# Methane on graphene: what the flat-surface assumption does to the entropy

**The result.** A molecule leaves an ideal gas with volume $v$ per molecule and joins a two-dimensional ideal gas with area $a$ per molecule, at the same temperature $T$. The entropy it loses in translation is

$$\sigma_0=s_{\rm gas}-s_{\rm ads}=k\left[\ln\frac{v}{a\Lambda}+\frac12\right],\qquad \Lambda=\frac{h}{\sqrt{2\pi mkT}} .$$

A positive $\sigma$ is a loss throughout. The premises are classical translation, no forces between molecules, rotation and internal vibration unchanged by adsorption, and a surface potential that splits into a normal part and a lateral part. The comments below keep these premises and drop one more: that the lateral part is constant.

---

**At "+ 1/2": where does it come from?** With Stirling's formula for $N!$, the free energies per molecule are $-kT[\ln(v/\Lambda^3)+1]$ in the gas and $-kT[\ln(a/\Lambda^2)+1]$ on the surface. Since $\Lambda\propto T^{-1/2}$, the derivative $-\partial f/\partial T$ at fixed $v$ or $a$ gives

$$s_{\rm gas}=k\left[\ln\frac{v}{\Lambda^3}+\frac52\right],\qquad s_{\rm ads}=k\left[\ln\frac{a}{\Lambda^2}+2\right].$$

The difference is $\sigma_0$. The half is the kinetic energy $kT/2$ of the lost translation, divided by $T$.

**At "one translation is lost": what replaces it?** Motion along the normal becomes a vibration. If it is harmonic with angular frequency $\omega$, it contributes, with $x=\hbar\omega/kT$,

$$s_\perp=k\left[\frac{x}{e^x-1}-\ln(1-e^{-x})\right],$$

and the net loss on a flat surface is $\sigma_0-s_\perp$.

**At "area per molecule": here the flat surface enters.** Let $U(\mathbf r)$ be the lateral potential and $A$ the total area, a whole number of unit cells. The position integral for one molecule is

$$\int_A e^{-U(\mathbf r)/kT}\,d^2r=A\,z,\qquad z=\left\langle e^{-U/kT}\right\rangle ,$$

where the brackets denote a uniform average over a unit cell. Setting $U$ constant turns this integral into $A$ times a Boltzmann factor, and that step puts the bare $a$ into the logarithm. For a general $U$ the free energy per molecule gains $-kT\ln z$. The momentum integrals, and so $\Lambda$, stay as they were.

**At "the binding energy": why is there no first-order term?** Count the mean of $U$ as part of the binding energy, so that $\langle U\rangle=0$. A constant energy shifts $f$ but not $\partial f/\partial T$. Expanding the exponential and then the logarithm gives

$$-kT\ln z=-\frac{\langle U^2\rangle}{2kT}+\dots$$

The derivative $-\partial/\partial T$ at fixed $a$ yields the first correction to the loss:

$$\boxed{\;\Delta\sigma=\frac{\langle U^2\rangle}{2kT^2}\;}$$

**At the factor 2: energy and entropy share the work.** The mean potential energy falls by $\langle U^2\rangle/kT$, because molecules gather in the wells. The free energy falls by half as much. The other half is $T\Delta\sigma$, the price of gathering.

**At the sign: can corrugation ever reduce the loss?** Not under these premises. Let $g=e^{-U/kT}/z$ be the local density divided by its mean, so that $\langle g\rangle=1$. To all orders the added loss is

$$\Delta\sigma_{\rm full}=k\langle g\ln g\rangle .$$

Since $g\ln g\ge g-1$, and the right-hand side averages to zero, the added loss is never negative. It vanishes when $g=1$ everywhere, which is the flat surface.

**At "graphene": a potential with the right symmetry.** Take the lowest hexagonal harmonic,

$$U=-U_1C,\qquad C=\cos\alpha+\cos\beta+\cos(\alpha+\beta),$$

where $\alpha$ and $\beta$ run from $0$ to $2\pi$ across the unit cell and $U_1>0$. The ring centre, $\alpha=\beta=0$, has $C=3$. The identity

$$3+2C=\left|1+e^{i\alpha}+e^{-i\beta}\right|^2\ge0$$

shows that $C$ cannot fall below $-3/2$. It reaches this value at $\alpha=\beta=\pm2\pi/3$, the two carbon sites. The full height from ring centre to carbon site is therefore $B=9U_1/2$.

The three cosines each have mean square $1/2$, and their cross terms average to zero. Hence $\langle U^2\rangle=3U_1^2/2=2B^2/27$, and

$$\Delta\sigma=\frac{k}{27}\left(\frac{B}{kT}\right)^2 .$$

The lattice constant has dropped out: stretching the pattern at fixed $B$ and fixed $a$ leaves the classical average unchanged.

**At "+ …": what comes next?** With $y=U_1/kT=2B/(9kT)$ and $\langle C^3\rangle=3/2$,

$$\ln z=\frac34y^2+\frac14y^3+\dots,\qquad \frac{\Delta\sigma_{\rm full}}{k}=\frac34y^2+\frac12y^3+\dots$$

The second term is $2y/3=4B/(27kT)$ times the first. It is positive here because $\langle C^3\rangle$ is positive.

**At "150 K": the flat-surface loss in numbers.** Take molecules of mass 16.04 amu at 150 K, a gas pressure of 100 Pa and an area of 5 nm² per adsorbed molecule. Then $v=kT/p$ is 2.07 × 10⁴ nm³ and $\Lambda$ is 0.0356 nm, so that $\sigma_0$ is 12.2 $k$. An assumed normal quantum $\hbar\omega$ of 10 meV returns 1.28 $k$. The net flat-surface loss is 10.9 $k$, or 90.5 J/(mol K).

**At "smooth enough": the correction in numbers.** The height $B$ is an assumed parameter of this model of methane on graphene. The main case is 5 meV; two larger assumed heights show how the result depends on it. The last column evaluates $\langle g\ln g\rangle$ by numerical integration over the unit cell.

| $B$ (meV) | First correction, $\Delta\sigma/k$ | Two terms | All orders |
|---:|---:|---:|---:|
| 5 | 0.00554 | 0.00586 | 0.00585 |
| 10 | 0.0222 | 0.0247 | 0.0245 |
| 20 | 0.0887 | 0.109 | 0.105 |

In the main case the first correction is 0.0461 J/(mol K), which is 0.051 % of the net flat-surface loss. Including it raises the net loss from 10.8833 $k$ to 10.8889 $k$. In all three rows the first correction lies below the all-orders value, as the positive cubic term suggests.

How well does the first correction hold up as the corrugation grows? The plot shows the added loss $\Delta\sigma/k$ against the height $B$ at a fixed temperature of 150 K, from the first correction, from two terms and to all orders. The three curves merge at small $B$; towards larger heights the first correction falls below the all-orders curve, while the two-term result rises above it.

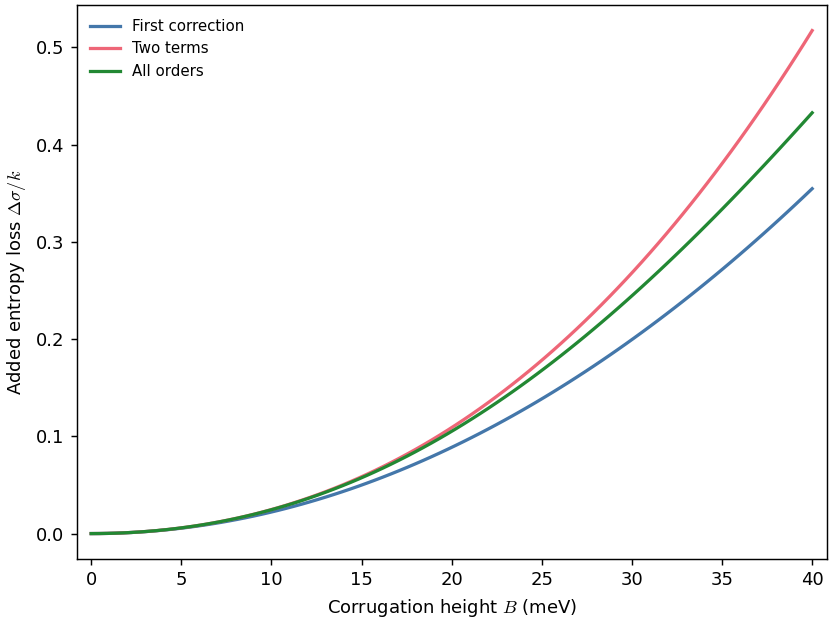

**At "temperature": the heat capacity notices more.** At fixed $a$ the entropy of the adsorbed molecule changes by $-\Delta\sigma\propto-T^{-2}$. Its heat capacity therefore changes by

$$\Delta c_a=-T\frac{\partial\Delta\sigma}{\partial T}=2\,\Delta\sigma=\frac{2k}{27}\left(\frac{B}{kT}\right)^2 .$$

A flat surface gives a lateral heat capacity of $k$ per molecule, from two translations. In the main case corrugation adds 0.0111 $k$ to it. Relative to these respective flat-surface values, the change in lateral heat capacity is larger than the change in net entropy loss: 1.1 % against 0.051 %.